Half-kTC noise of barrier-limited transfer: margin comments on a 10 fF storage gate

The statement under comment. A storage gate of capacitance C loses electrons one by one over a barrier, and each loss raises the barrier for those that stay. In the linear-noise limit the variance of the electron number left behind is

V(t) = (m/2)(1 − a²) + V₀a², with m = CkT/q², a = 1/(1 + t/τ), τ = m/r*.

Here V₀ is the variance at t = 0, r* the emission rate at the start, q > 0 the elementary charge. Variances are in electrons squared; multiplied by q², the value m becomes kTC.

[1] Beside “each loss raises the barrier”
Let N be the number of electrons on the gate. C is taken as constant and the barrier top as fixed. Removing one electron then lowers the energy of the remaining ones by q²/C relative to the top. With thermally activated emission, the rate falls by the factor exp(−q²/(CkT)) = exp(−1/m). Three further premises: emissions are independent random events at the momentary rate, nothing returns, and the gate does not run empty. Hence

r(N) = r* exp((N − N*)/m),

where N* is the number at which the rate is r*.

[2] Beside “the variance”: which quantity closes?
The equation for the mean of N contains the mean of an exponential of N, so it does not close. Take instead the scaled mean waiting time for the next emission,

Y = r*/r = exp(−(N − N*)/m).

One emission multiplies Y by b = exp(1/m) and happens at the rate r*/Y. For any function f(Y) with finite means,

d⟨f⟩/dt = ⟨(r*/Y)[f(bY) − f(Y)]⟩.

Insert f = 1, Y and Y²:

d⟨1⟩/dt = 0
d⟨Y⟩/dt = r*(b − 1)
d⟨Y²⟩/dt = r*(b² − 1)⟨Y⟩

Three basis functions therefore form a closed model. The functions 1 and Y suffice for the mean of Y; its variance also needs Y².

[3] Beside “solve”: the series stops
In the order 1, Y, Y², the matrix of these equations has entries below the diagonal and nowhere else, so its cube is zero and its exponential ends at the t² term. Choose r* so that ⟨Y⟩ = 1 at t = 0, and write θ = r*(b − 1)t. With R₀ the initial value of R = Var(Y)/⟨Y⟩²,

⟨Y⟩ = 1 + θ
⟨Y²⟩ = 1 + R₀ + (b + 1)(θ + θ²/2).

Subtract ⟨Y⟩² and use θ + θ²/2 = [(1 + θ)² − 1]/2:

Var(Y) = R₀ + (b − 1)[(1 + θ)² − 1]/2.

Division by (1 + θ)² gives, with A = 1/(1 + θ),

R(t) = ((b − 1)/2)(1 − A²) + R₀A².

This has the form of the statement at the top, and no expansion in 1/m was made. It holds for every m > 0 and t ≥ 0 under the premises of [1] and a finite R₀.

[4] Beside “in the linear-noise limit”
The limit is m → ∞ with t/τ and V₀/m held fixed, for a narrow initial distribution whose width is of order √m. Since N = N* − m ln Y, a small deviation obeys δN = −m δY/⟨Y⟩, and so Var(N) = m²R to leading order. In the same limit m(b − 1) → 1, which turns θ into t/τ, A into a, and m²(b − 1)/2 into m/2 to leading order. Likewise m²R₀ becomes V₀. The statement at the top follows term by term.

[5] Beside “a”: the memory of the start
Without noise, dN/dt = −r gives r = r*/(1 + t/τ). A small deviation of N decays at the rate dr/dN = r/m, so between times t′ and t it shrinks by (1 + t′/τ)/(1 + t/τ). From t′ = 0 this factor is a. The initial variance carries its square.

[6] Beside “half”: where the other half went
Emission adds variance at the rate r, while the barrier removes it at the rate 2rV/m:

dV/dt = r − 2rV/m.

With s = 1 + t/τ and s′ = 1 + t′/τ, summing the surviving shot noise gives

∫ from 1 to s of (m/s′)(s′/s)² ds′ = (m/2)(1 − 1/s²).

The limit is m/2. Now add a constant return rate equal to the mean emission rate. It adds a second shot noise r but no restoring slope, so the balance is 2r = 2rV/m and V = m, the full kTC value. One-way transfer has the same restoring slope with one noise source instead of two. The variance is halved; the rms value is divided by √2.

[7] Beside “10 fF”: the numbers
At 300 K, m = 1613.6. The full kTC noise is 40.2 electrons rms, and the one-way limit is 28.4 electrons rms.

For a worked transfer, assume r* = 10¹² per second, hence τ = 1.61 ns. Let the gate start with one of two equally likely fillings, 60 electrons above or below an assumed midpoint of 20000; the offset is assumed too. Then V₀ = 3600. The two values of Y have the ratio exp(2d/m), with d the offset, which gives R₀ = tanh²(d/m).

Variance in electrons squared, first m²R from the three-function model, then V from the general statement:

t = 1 ns: 1870.1 and 1871.4
t = 10 ns: 860.8 and 860.7
t = 100 ns: 807.7 and 807.5

Each pair agrees to better than 0.2 percent. At the last time the noiseless law gives a loss of 6685 electrons from the midpoint filling and leaves 13315, so this trajectory does not empty the gate.

All three curves run into the one-way limit m/2, the sharp start from below and the two broader starts from above. They show V(t) from the general statement for 10 fF, 300 K and r* = 10¹² per second, with V₀ = 0, V₀ = m and the two-filling value V₀ = 3600. Even a gate that starts with the full kTC variance thus ends with half of it.

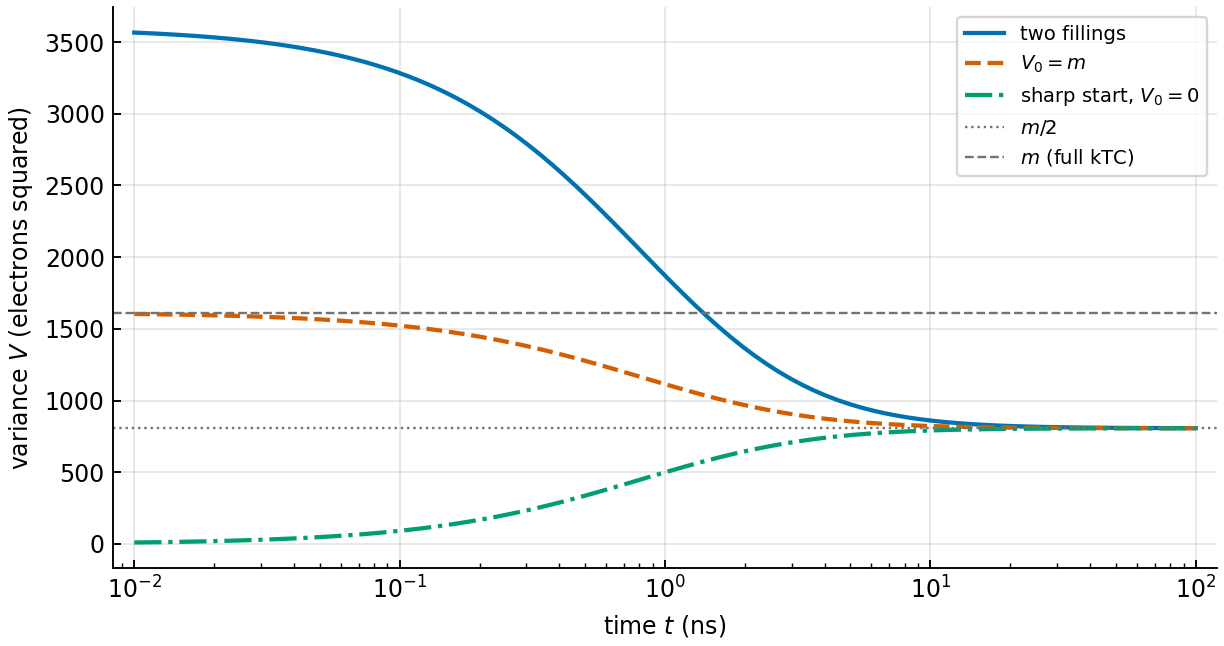

[8] Beside “Var(N) = m²R”: a test with few electrons
The closed result for R is exact in Y; its translation into N is a leading-order step. To test that step, assume m = 5, a sharp start and r*t = 100. Solve the probabilities of having lost 0, 1, 2, … electrons, with the ladder cut at forty states. The three variances are:

direct variance of N: 2.537
general statement: 2.494
m²R: 2.762

The same probabilities reproduce the closed formula for R itself, at R = 0.1105. The differences between the three variances thus belong to the passage from Y to N and to the expansion in 1/m, not to the three-function solution.